Bayesian threshold for adding an interlayer between Mo and Si

The statement. A fit returns an interlayer thickness t with standard error s. The likelihood is Gaussian in the thickness, and the prior is uniform on an interval of width W that covers the peak well. The Bayes factor for including the layer then takes the wide-prior form

B_w = √(2π) (s/W) exp(t²/(2s²)).  (1)

At even prior odds and for W > √(2π) s, the layer is favoured only if

t > t_w = s √(2 ln[W/(√(2π) s)]).  (2)

The comments below solve a model with two readings and two thicknesses. They supply the factor that (1) omits and prove that (2) is necessary but not sufficient.

Comment 1. What is being compared.

Model M₀ has a Mo film of thickness d directly on a Si substrate. Model M₁ inserts a uniform silicide layer of thickness τ between them and reduces to M₀ at τ = 0. The evidence Z of a model is its likelihood integrated over its prior. By Bayes' theorem the posterior odds are the prior odds times B = Z₁/Z₀. The prior odds are even throughout, so "favoured" means B > 1, and the posterior probability of the layer is B/(1 + B).

A thickness cannot be negative, so the prior of τ has density 1/W on 0 ≤ τ ≤ W. The estimate t is a function of the data and may have either sign. The prior of d is independent of τ and has the same constant density c in both models. It is taken in the limit of a wide window, so that integrals over d run over the whole real axis; comment 7 bounds the effect of a finite window.

Comment 2. Two readings that are linear in the thicknesses.

Let the metal, the layer and the substrate have electron densities ρ_M, ρ_L and ρ_S, with sharp boundaries. Measured from the top surface, the buried density steps lie at depths d and d + τ. They carry the fractions 1 − g and g of the total drop, where

g = (ρ_L − ρ_S)/(ρ_M − ρ_S).

In the Born approximation, the X-ray amplitude that they reflect at wave-vector transfer q is proportional to exp(iqd)[(1 − g) + g exp(iqτ)]. Its phase has the slope d + gτ at q = 0. The first reading is taken to be this slope.

The second reading is a fluorescence count of Mo atoms per area, without absorption, expressed as a thickness of pure metal. With Mo number densities n_M in the metal and n_L in the layer, it measures d + fτ, where f = n_L/n_M. Thus

y₁ = d + gτ + ε₁,  y₂ = d + fτ + ε₂.  (3)

The coefficients g and f are known. The errors ε₁ and ε₂ are independent and Gaussian, with zero means and known standard deviations σ₁ and σ₂.

With either reading in (3) alone, the integral of the likelihood over d would be the same for every τ, giving B = 1.

Comment 3. Where t and s come from.

The likelihood is exp(−χ²/2)/(2πσ₁σ₂), with

χ² = (y₁ − d − gτ)²/σ₁² + (y₂ − d − fτ)²/σ₂².

Define σ² = σ₁² + σ₂² and σ_d = σ₁σ₂/σ. At fixed τ the best Mo thickness is the weighted mean

D(τ) = [σ₂²(y₁ − gτ) + σ₁²(y₂ − fτ)]/σ².

Completing the square in d leaves the remainder [y₁ − y₂ − (g − f)τ]²/σ². For g ≠ f this gives

χ² = (d − D(τ))²/σ_d² + (τ − t)²/s²,  (4)

t = (y₁ − y₂)/(g − f),  s = σ/|g − f|.  (5)

The difference g − f has a physical meaning. Suppose that unit volume of silicide forms from a volume f of metal and a volume v of silicon. Counting electrons gives ρ_L = fρ_M + vρ_S, and so

g − f = (f + v − 1) ρ_S/(ρ_M − ρ_S).

These two readings detect the layer through the change of volume on reaction. If the volume is conserved, then g = f, the remainder does not depend on τ, and B = 1 for any data.

Comment 4. The two evidences.

By (4), integration over d contributes √(2π) σ_d at every τ. The likelihood integrated over the prior of d is therefore

L(τ) = [c/(√(2π) σ)] exp(−(τ − t)²/(2s²)).

The evidence Z₀ is L(0), and Z₁ is the mean of L over 0 ≤ τ ≤ W. The prefactor, and with it c, cancels in the ratio. Put z = t/s, w = W/s and u = τ/s. Then

B = (1/w) ∫ exp(zu − u²/2) du, taken from u = 0 to u = w.  (6)

Write zu − u²/2 = z²/2 − (u − z)²/2, and let Φ be the standard normal distribution function. The closed form is

B = B_w P,  P = Φ(z) − Φ(z − w).  (7)

The factor P is the fraction of the Gaussian peak that lies inside the prior interval. In B_w, the factor exp(z²/2) is the gain in likelihood from moving τ from 0 to t. The factor √(2π) s/W is the width of the peak, defined as area over height, divided by the width of the prior. This last factor is the cost of the extra parameter.

Comment 5. What "covers the peak well" requires.

For x ≥ 0 the Gaussian tail obeys 1 − Φ(x) ≤ ½ exp(−x²/2). Hence, for 0 ≤ t ≤ W,

0 < 1 − P ≤ ½ exp(−z²/2) + ½ exp(−(w − z)²/2).  (8)

Equation (1) is the limit in which both t and W − t are many times s. A large W does not suffice, because the edge at τ = 0 stays where it is. At t = 0 one has P = Φ(w) − ½, which is below ½, so (1) overstates B by more than a factor of two however wide the prior is.

Comment 6. Why "only if" is not "if".

The integrand of (6) increases with z at every u > 0, so B increases with z. For z ≤ 0 the integrand is below 1 inside the interval, and B < 1. For z = w/2 it is above 1 inside the interval, and B > 1. There is thus one critical value z_c, with 0 < z_c < w/2, and the layer is favoured if and only if t > t_c = s z_c.

Let w > √(2π), and put z_w = t_w/s = √(2 ln[w/√(2π)]). Setting B = 1 in (7) gives

z_c² = z_w² − 2 ln P(z_c).

Since P < 1, it follows that z_c > z_w. This proves that (2) is necessary. It also shows that an estimate between t_w and t_c satisfies (2) without favouring the layer.

The derivative of P with respect to z is proportional to exp(−z²/2) − exp(−(w − z)²/2), which is positive for z < w/2. Hence P(z_c) > P(z_w), and the threshold is bracketed in closed form:

z_w < z_c < z_u,  z_u = √(z_w² − 2 ln P(z_w)).  (9)

At z = z_w, each exponential in (8) is at most exp(−z_w²/2) = √(2π)/w. Therefore 1 − P(z_w) ≤ √(2π)/w, and the bracket closes as w grows.

For w < √(2π), formula (2) has no real value, but z_c still exists. Put z = κw in (6) and expand for small w. The result is B = 1 + w²(κ/2 − 1/6) + O(w⁴), so t_c tends to W/3 for a narrow prior.

Comment 7. The model in numbers.

All material and instrument parameters here are assumed round values, and the results belong to the model. The electron densities are ρ_M = 2700, ρ_L = 1700 and ρ_S = 700 nm⁻³. The Mo densities are n_M = 64 and n_L = 24 nm⁻³. The errors are σ₁ = 0.02 nm and σ₂ = 0.015 nm, and the prior width is W = 5 nm.

These give g = 0.500, f = 0.375, s = 0.200 nm and w = 25. Formula (2) gives t_w = 0.4289 nm, while the root of B = 1 is t_c = 0.4304 nm. Take two made-up pairs of readings.

First pair: y₁ = 10.20 nm and y₂ = 10.15 nm. Then t = 0.400 nm and z = 2. Equation (1) gives B_w = 0.741, and with P = 0.9772 the full result is B = 0.724. The probability of the layer is 0.420. The layer improves the fit, but it is not favoured.

Second pair: y₁ = 10.40 nm and y₂ = 10.30 nm. Then t = 0.800 nm and z = 4. Now B_w = 299, P = 0.99997 and B = 299. The layer is favoured, with probability 0.9967.

A finite window for d multiplies L(τ) by the fraction of the Gaussian in d that lies inside the window. If D(τ) stays inside and at least xσ_d from both edges for all allowed τ, this fraction lies between 1 − exp(−x²/2) and 1. The factor by which B changes then lies between 1 − exp(−x²/2) and its reciprocal. Here σ_d = 0.0120 nm, and an assumed window from 5 to 15 nm allows x = 255 for both pairs.

Comment 8. The general statement, and which error s is.

Take any number of readings y = Jθ + ε, with a known matrix J and Gaussian errors of known covariance C. The parameters θ consist of τ and a set η, which has the same flat prior in both models, independent of τ. Let F = JᵀC⁻¹J be invertible. Let t be the unconstrained least-squares value of τ, and η̂(τ) the best η at fixed τ. Completing the square in η gives

χ² = χ²_min + (η − η̂(τ))ᵀ F_ηη (η − η̂(τ)) + (τ − t)²/s²,

1/s² = F_ττ − F_τη (F_ηη)⁻¹ F_ητ = 1/(F⁻¹)_ττ.  (10)

The Gaussian integral over η does not depend on τ. It cancels from B, together with exp(−χ²_min/2), so (6) to (9) hold unchanged. The two-reading model is the case η = d with χ²_min = 0, and further readings or parameters affect B solely through t and s. Moreover, z² is the drop in the minimum of χ² when τ is released from zero, with η refitted.

By (10), s is the error with the other parameters free. Holding d at its best-fit value would instead give

s_fix = (g²/σ₁² + f²/σ₂²)^(−1/2) = s √(1 − r²),

where r is the correlation coefficient of the estimates of d and τ. In the model, r = −0.990 and s_fix = 0.0283 nm. Inserting s_fix in (1) for the first pair gives ln B_w = 95.7 and reverses the verdict. That number answers a different question, in which the Mo thickness is known beforehand to have its best-fit value in both models.

Comment 9. The threshold is not a fixed number of standard errors.

Under M₀ the difference y₁ − y₂ has zero mean and variance σ², so z is a standard normal variable. The probability of favouring a layer that is absent is then p = 1 − Φ(z_c). The table keeps s = 0.200 nm and varies the assumed prior width. Its last column is B for the first pair.

W (nm) | z_w | z_c | z_u | p | B
0.6 | 0.599 | 0.900 | 1.012 | 0.184 | 5.05
1 | 1.175 | 1.264 | 1.279 | 0.103 | 3.62
2 | 1.664 | 1.691 | 1.693 | 0.0454 | 1.81
5 | 2.145 | 2.152 | 2.152 | 0.0157 | 0.724
20 | 2.715 | 2.716 | 2.716 | 0.00330 | 0.181

Each row obeys (9), and the gap between z_w and z_c shrinks down the table.

For z > 0 the integrand of (6) exceeds 1 for 0 < u < 2z and falls steadily towards zero beyond. Thus w(B − 1) first rises with w and then falls without bound, crossing zero once. For the first pair the crossing lies at W = 3.62 nm. The same readings favour the layer under any narrower prior and disfavour it under any wider one, so a Bayes factor has to be quoted together with W.

The plot below shows the exact threshold z_c and its bounds z_w and z_u against the prior width, at fixed s = 0.200 nm. The layer is favoured only above the curve z_c, so estimates in the gap between z_w and z_c satisfy (2) without favouring it; this gap is large for a narrow prior and closes as W grows. The horizontal line is the first pair, z = 2, which the rising threshold crosses at W = 3.62 nm.

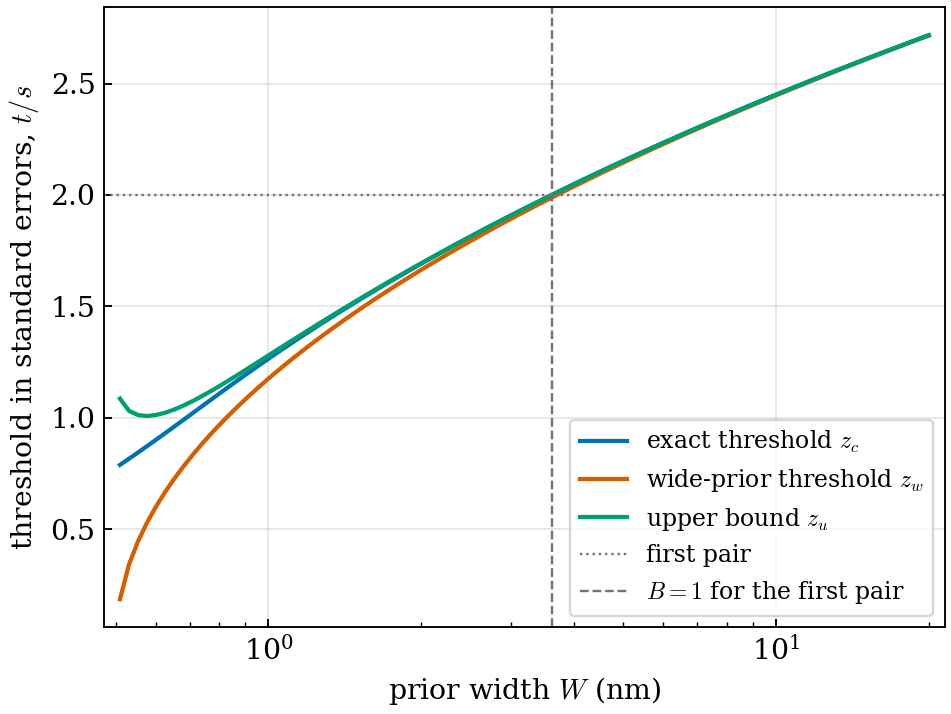

Comment 10. What repeated measurement does.

Repeat both readings N times with independent errors. The scatter about the two means contributes a factor to the likelihood that contains neither d nor τ, and it cancels from B. The means obey (3) with errors smaller by √N. Hence s becomes s/√N, and

z_w(N)² = z_w(1)² + ln N.  (11)

For N = 100 the model has z_w = 3.03 and t_w = 0.0607 nm. The threshold has risen in units of the error and fallen in nanometres, and p has dropped from 0.0157 to 0.00121.

By (9) and (11), z_c grows without bound, as √(ln N) for large N. Under M₀, z remains standard normal, so the probability of adding a false layer tends to zero. If a layer of thickness τ > 0 is present, z has unit variance and a mean that grows as √N, which outruns the threshold. The probability of favouring that layer therefore tends to one.